# Private copies and a common pool of spares

## Premises and notation

A system has to perform $N$ functions at the same time. Each function needs one working module, and all modules are of the same kind. The premises are:

1. Each module fails with probability $q$, where $0<q<1$, independently of all others. It works with probability $p=1-q$.
2. The system fails if at least one function is left without a working module. The design goal is a system failure probability of at most $\varepsilon$, where $0<\varepsilon<1$.
3. Failed modules are identified, and the connections that select working modules are free of faults.

Two architectures are compared. With **private copies**, each function owns $r$ modules, and none of them can serve another function. The count $r$ includes the first module, so $r=1$ means no redundancy. With a **common pool**, there are $M$ modules in total, and any working module can be assigned to any function.

Let $r^*$ be the smallest $r$, and $M^*$ the smallest $M$, that meets the goal. Statements about large $N$ hold for fixed $q$ and $\varepsilon$. The claim to be derived is

$$
r^*\approx\frac{\ln(N/\varepsilon)}{\ln(1/q)},\qquad M^*\approx\frac{N}{1-q}.
$$

The first relation holds up to rounding to an integer and a shift that vanishes for small $\varepsilon$. The second means that the ratio of its two sides tends to 1 as $N\to\infty$.

## Private copies

A function is lost if all its $r$ copies fail. By independence this has probability $q^r$. The $N$ groups of copies have no module in common, so they too are independent, and the system failure probability is

$$
P_{\rm priv}=1-(1-q^r)^N .
$$

The goal $P_{\rm priv}\le\varepsilon$ is equivalent to $1-q^r\ge(1-\varepsilon)^{1/N}$, that is, to

$$
q^r\le\pi_N,\qquad \pi_N=1-(1-\varepsilon)^{1/N}.
$$

Taking logarithms and dividing by the positive number $\ln(1/q)$ gives

$$
r\ge\rho,\qquad \rho=\frac{\ln(1/\pi_N)}{\ln(1/q)},\qquad r^*=\lceil\rho\rceil .
$$

It remains to compare $\pi_N$ with $\varepsilon/N$.

**Lower bound on $\pi_N$.** Bernoulli's inequality gives $(1-\varepsilon/N)^N\ge1-\varepsilon$. Taking the $N$th root yields $1-\varepsilon/N\ge(1-\varepsilon)^{1/N}$, hence $\pi_N\ge\varepsilon/N$.

**Upper bound on $\pi_N$.** Put $\lambda=-\ln(1-\varepsilon)$. Then $\pi_N=1-e^{-\lambda/N}$, and $1-e^{-x}\le x$ gives $\pi_N\le\lambda/N$.

Inserting both bounds into $\rho$ gives

$$
\frac{\ln(N/\varepsilon)}{\ln(1/q)}-\frac{\ln(\lambda/\varepsilon)}{\ln(1/q)}
\;\le\;\rho\;\le\;
\frac{\ln(N/\varepsilon)}{\ln(1/q)} .
$$

The series $\lambda/\varepsilon=1+\varepsilon/2+\varepsilon^2/3+\dots$ shows that $\ln(\lambda/\varepsilon)\to0$ as $\varepsilon\to0$. The width of this window does not depend on $N$. This proves the first relation, and it also shows that rounding $\ln(N/\varepsilon)/\ln(1/q)$ up to an integer is sufficient for every $\varepsilon$ between 0 and 1.

The logarithm of $N$ has a direct origin. Every one of the $N$ groups must survive, so each group may fail with a probability of order $1/N$. Since each added copy multiplies the group's failure probability by $q$, the number of copies must grow as $\ln N$.

## The common pool as a counting problem

Let $K$ be the number of working modules among the $M$ in the pool. Since any working module can serve any function, all functions can be served if and only if $K\ge N$. Therefore

$$
P_{\rm pool}(M)=P(K\le N-1).
$$

Adding a module cannot lower $K$, so $P_{\rm pool}$ does not increase with $M$. Once some $M$ meets the goal, every larger $M$ meets it too.

Write $K=X_1+\dots+X_M$, where $X_i=1$ if module $i$ works and $X_i=0$ otherwise. Each $X_i$ has mean $p$ and, because $X_i^2=X_i$, variance $p-p^2=pq$. Means add, and by independence variances add as well:

$$
\mu=\langle K\rangle=Mp,\qquad \operatorname{Var}K=Mpq=q\mu .
$$

The mean has to be near $N$, while the standard deviation is then of order $\sqrt N$. Chebyshev's inequality, $P(|K-\mu|\ge d)\le\operatorname{Var}K/d^2$ for $d>0$, turns this into a bound on $M^*$ from each side.

## A sufficient number of modules

Let $\mu>N$. The event $K\le N-1$ implies $|K-\mu|\ge\mu-N$, so

$$
P_{\rm pool}(M)\le\frac{q\mu}{(\mu-N)^2}.
$$

The goal is met if the right-hand side is at most $\varepsilon$. With $a=\sqrt{q/\varepsilon}$ this condition reads $\mu-N\ge a\sqrt\mu$, which is quadratic in $\sqrt\mu$:

$$
(\sqrt\mu)^2-a\sqrt\mu-N\ge0 .
$$

One root of the quadratic is negative. The condition is therefore $\sqrt\mu\ge\tfrac12\left(a+\sqrt{a^2+4N}\right)$. Squaring gives

$$
\mu\ge\mu_+,\qquad \mu_+=N+\frac{a^2}{2}+a\sqrt{N+\frac{a^2}{4}} .
$$

Since $\mu_+>N$, the assumption $\mu>N$ is satisfied. Thus $M=\lceil\mu_+/p\rceil$ modules suffice, and rounding up adds less than one module:

$$
M^*\le\left\lceil\frac{\mu_+}{p}\right\rceil<\frac{\mu_+}{p}+1 .
$$

## A necessary number of modules

Now let $M$ meet the goal, so that $P(K\ge N)\ge1-\varepsilon$, and suppose that $\mu<N$. The event $K\ge N$ implies $|K-\mu|\ge N-\mu$. Chebyshev's inequality gives

$$
1-\varepsilon\le P(K\ge N)\le\frac{q\mu}{(N-\mu)^2}<\frac{qN}{(N-\mu)^2},
$$

and hence $N-\mu<\sqrt{qN/(1-\varepsilon)}$. If instead $\mu\ge N$, this last inequality holds trivially. So in both cases

$$
M^*>\frac{\mu_-}{p},\qquad \mu_-=N-\sqrt{\frac{qN}{1-\varepsilon}} .
$$

Combining the two bounds and dividing by $N/p$ gives

$$
1-\sqrt{\frac{q}{(1-\varepsilon)N}}
<\frac{M^*}{N/(1-q)}
<1+\frac{a^2}{2N}+\frac{a}{\sqrt N}\sqrt{1+\frac{a^2}{4N}}+\frac{p}{N}.
$$

Both outer expressions tend to 1 as $N\to\infty$. This proves the second relation. The tolerance $\varepsilon$ does not enter the leading term.

## The margin above the leading term

The size of the margin follows from the de Moivre–Laplace theorem. For a fixed real number $x$ and large $N$, choose

$$
M_x=\left\lceil\frac{N+x\sqrt{qN}}{p}\right\rceil .
$$

Its mean number of working modules is $\mu=N+x\sqrt{qN}+\theta$ with $0\le\theta<p$, where $\theta$ comes from rounding. In standardized form, the failure event $K\le N-1$ is

$$
\frac{K-\mu}{\sqrt{q\mu}}\le\frac{-x\sqrt{qN}-1-\theta}{\sqrt{q\mu}} .
$$

Since $\mu/N\to1$, the right-hand side tends to $-x$. The standardized count tends in distribution to a normal variable with mean 0 and variance 1, whose distribution function $\Phi$ is continuous. Therefore $P_{\rm pool}(M_x)\to\Phi(-x)$.

Let $z_\varepsilon$ be defined by $\Phi(-z_\varepsilon)=\varepsilon$. For any $x>z_\varepsilon$ the limit lies below $\varepsilon$, so $M^*\le M_x$ once $N$ is large enough. For any $x<z_\varepsilon$ the limit lies above $\varepsilon$, so $M^*>M_x$ once $N$ is large enough. As $x$ may be taken arbitrarily close to $z_\varepsilon$ from either side,

$$
M^*=\frac{N+z_\varepsilon\sqrt{qN}+o(\sqrt N)}{1-q} .
$$

For $\varepsilon<1/2$, $z_\varepsilon$ is positive. The margin $M^*-N/(1-q)$ then grows as $\sqrt N$, and the margin per function falls as $1/\sqrt N$.

## Comparison of the two architectures

**Equal totals.** Give both architectures the same $M=rN$ modules. If every function has a working private copy, then at least $N$ modules work, and the pool succeeds as well. The success event of private copies is thus contained in that of the pool, so

$$
P_{\rm pool}(rN)\le P_{\rm priv}(r).
$$

This holds for every $N$ and every $r$, without any approximation. It gives $M^*\le Nr^*$.

**Equal goals.** From the window for $\rho$ and $r^*<\rho+1$, the ratio of $r^*$ to $\ln N/\ln(1/q)$ tends to 1 for fixed $q$ and $\varepsilon$. Together with the result for $M^*$, this gives

$$
\frac{Nr^*}{M^*}\sim(1-q)\,\frac{\ln N}{\ln(1/q)}\qquad(N\to\infty).
$$

The ratio grows without limit. With private copies, the failure probability of each function must be held to order $1/N$. The pool has to cover the total number of failures, whose fluctuation is small compared with $N$.

The growth of the ratio $Nr^*/M^*$ is illustrated by plotting the modules per function against $N$, here for an assumed $q=0.1$ and a goal of $\varepsilon=0.01$. The private count $r^*$ keeps rising, in steps of one copy that are evenly spaced on the logarithmic axis. The two Chebyshev bounds enclose $M^*/N$ for the pool and close in on the constant $1/(1-q)$.

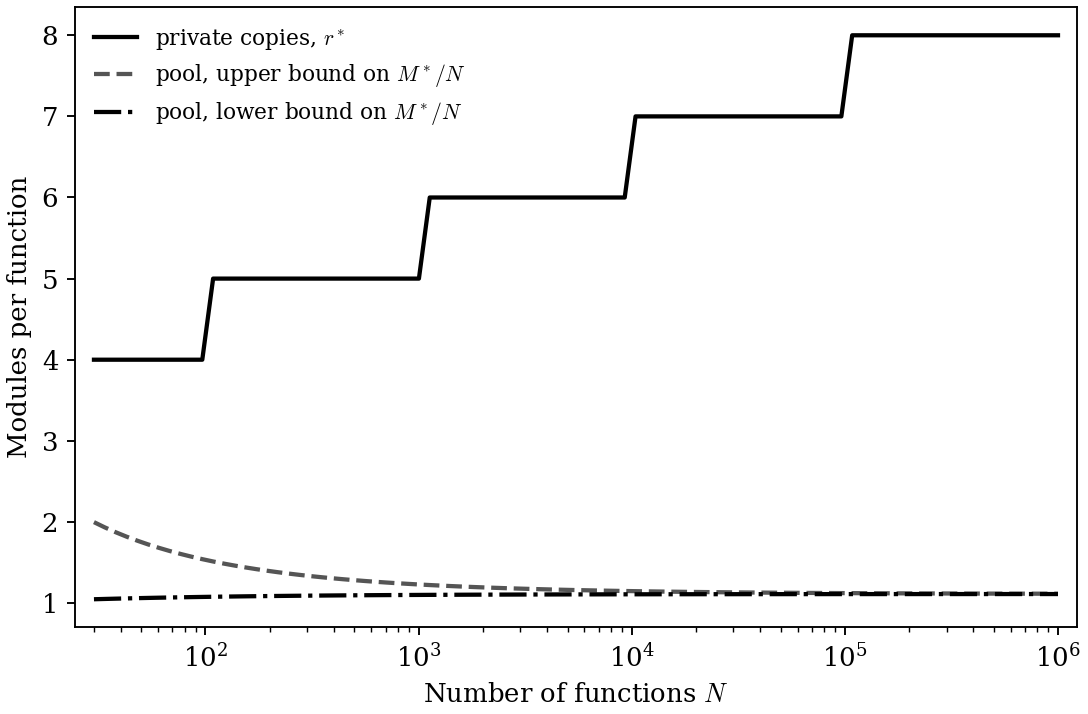

## Illustration: a through-silicon-via bus

Consider a model bus with $N=1024$ signals between two stacked dies. Each via is a module. Vias fail as open circuits, independently, with an assumed probability $q=0.001$. The bus may fail with probability at most $\varepsilon=0.01$.

**Private copies.** Parallel vias carry their signal if at least one of them conducts. The estimate for the number of vias per signal is

$$
\frac{\ln(N/\varepsilon)}{\ln(1/q)}=1.6701,
$$

and the condition without approximation gives $\rho=1.6694$. Both round up to $r^*=2$, which is the duplicated bus. It uses 2048 vias and fails with probability

$$
1-(1-q^2)^N=0.00102 .
$$

**Common pool.** Let switches at both ends connect any signal to any via. By premise 3 they are free of faults. A pool with $s$ spares has $M=N+s$ vias and fails if more than $s$ of them are open:

$$
P_{\rm pool}(N+s)=1-\sum_{j=0}^{s}\binom{N+s}{j}q^j(1-q)^{N+s-j}.
$$

Evaluating the sum gives:

| Spares $s$ | Vias in total | Failure probability |
|---|---|---|
| 0 | 1024 | 0.641 |
| 1 | 1025 | 0.273 |
| 2 | 1026 | 0.0851 |
| 3 | 1027 | 0.0206 |
| 4 | 1028 | 0.00408 |
| 5 | 1029 | 6.82 × 10⁻⁴ |

The smallest pool that meets the goal has 4 spares, so $M^*=1028$. The leading term is $N/(1-q)=1025.0$. The two Chebyshev bounds are $\mu_-/p=1024.0$ and $\lceil\mu_+/p\rceil=1036$, and $M^*$ lies between them.

For the same goal, the duplicated bus therefore needs 1.99 times as many vias as the pool. With 5 spares the pool also has a lower failure probability than the duplicated bus, which carries 1024 additional vias. These numbers count vias alone and belong to the model with the assumed $q$, independent open failures and faultless switches.